# Which vibrations does the struck atom keep?

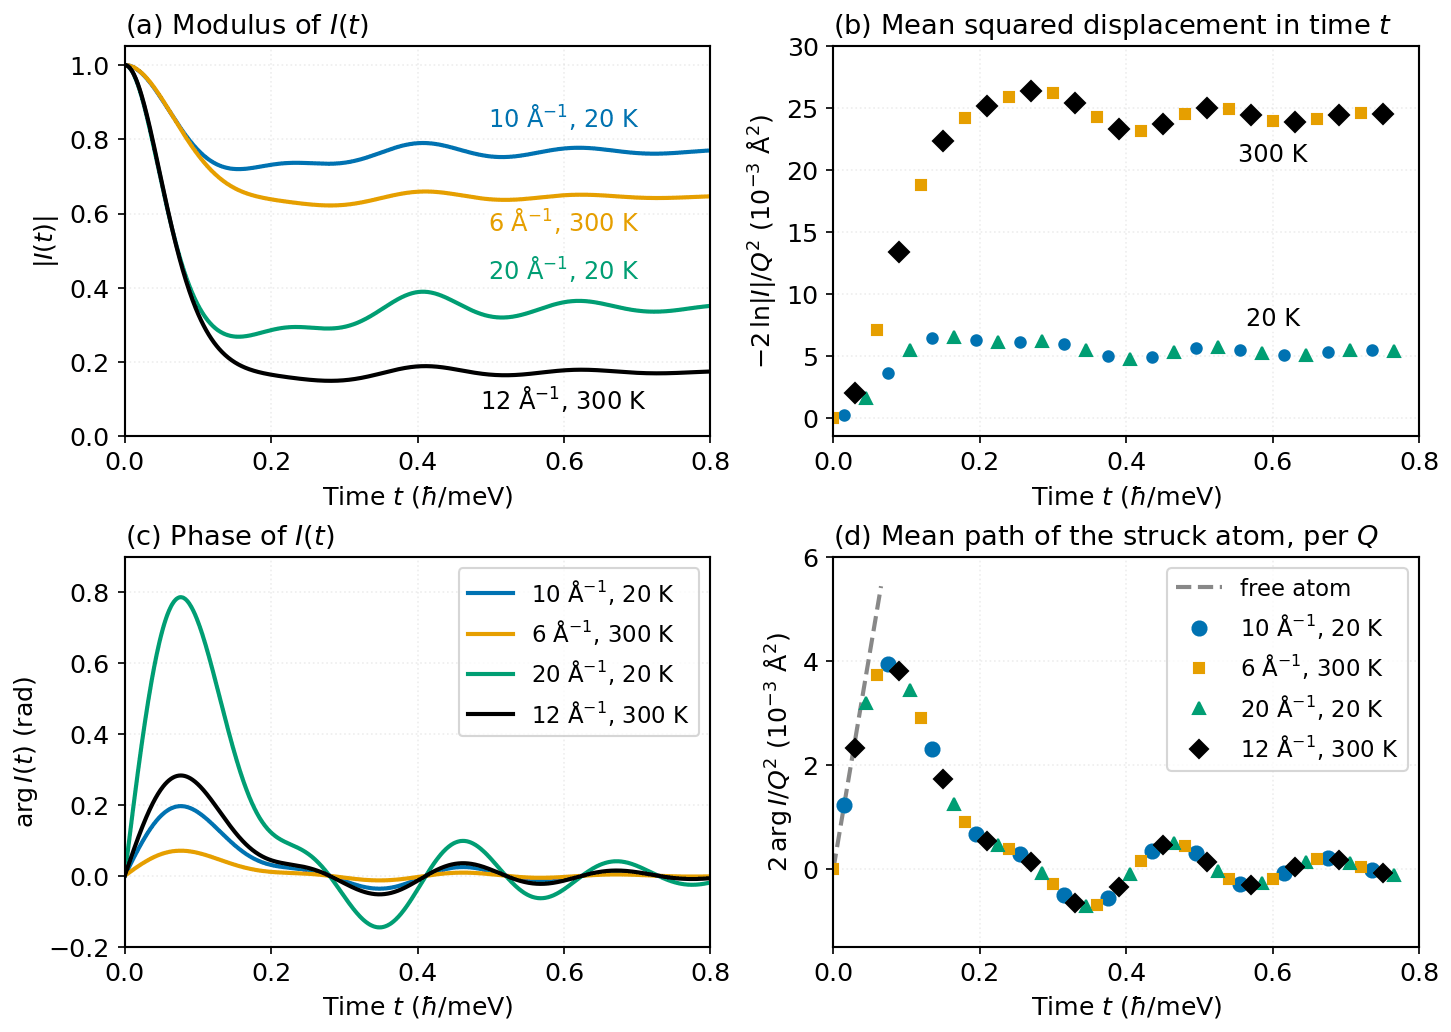

A probe kicks one atom of a model harmonic crystal with momentum $\hbar Q$. The crystal, which represents no real material, has two groups of vibrations:

- **A:** 70% of the density of states, peaked near 17 meV, about 14 meV wide at half height.
- **B:** 30%, centred at 30 meV, about 6 meV wide.

$I(t)$ is the Fourier transform of the calculated scattering spectrum. Its phase follows the atom: the mean displacement along the kick is $2\arg I/Q$.

**Name the group that dominates the atom's motion after $t = 0.4\ \hbar/\text{meV}$.**

## Following the atom

**Launch.** In (d) the first symbols lie on the dashed line. The atom moves as if free, since its neighbours have had no time to pull it back. This stretch reveals its mass, but nothing about A or B.

**Return.** The symbols leave the line, peak and fall. For $Q = 20$ Å⁻¹, the peak height times $Q$ gives a farthest mean displacement of about 0.08 Å. Both groups contribute to this large swing, so its duration belongs to neither alone.

**Ringing.** Now take the green curve in (c) and measure the time between its last two clear crests, both beyond $t = 0.4$. A vibration of energy $E$ repeats after $2\pi/E$ in these units:

$$\frac{2\pi}{17} \approx 0.37, \qquad \frac{2\pi}{30} \approx 0.21.$$

Your spacing selects **B**, the minority group.

B lasts longer because it is narrow. The kick starts all modes in step, and modes spread over an energy width $\delta E$ lose step after a time of order $1/\delta E$. The broad group A therefore cancels itself first. No friction is needed: the motion passes into the rest of the crystal.

The answer holds at both temperatures. In (d) the 20 K and 300 K symbols share one track, because in a harmonic crystal the mean response to a kick is independent of the thermal motion already present. That motion appears in (b), where the temperatures separate.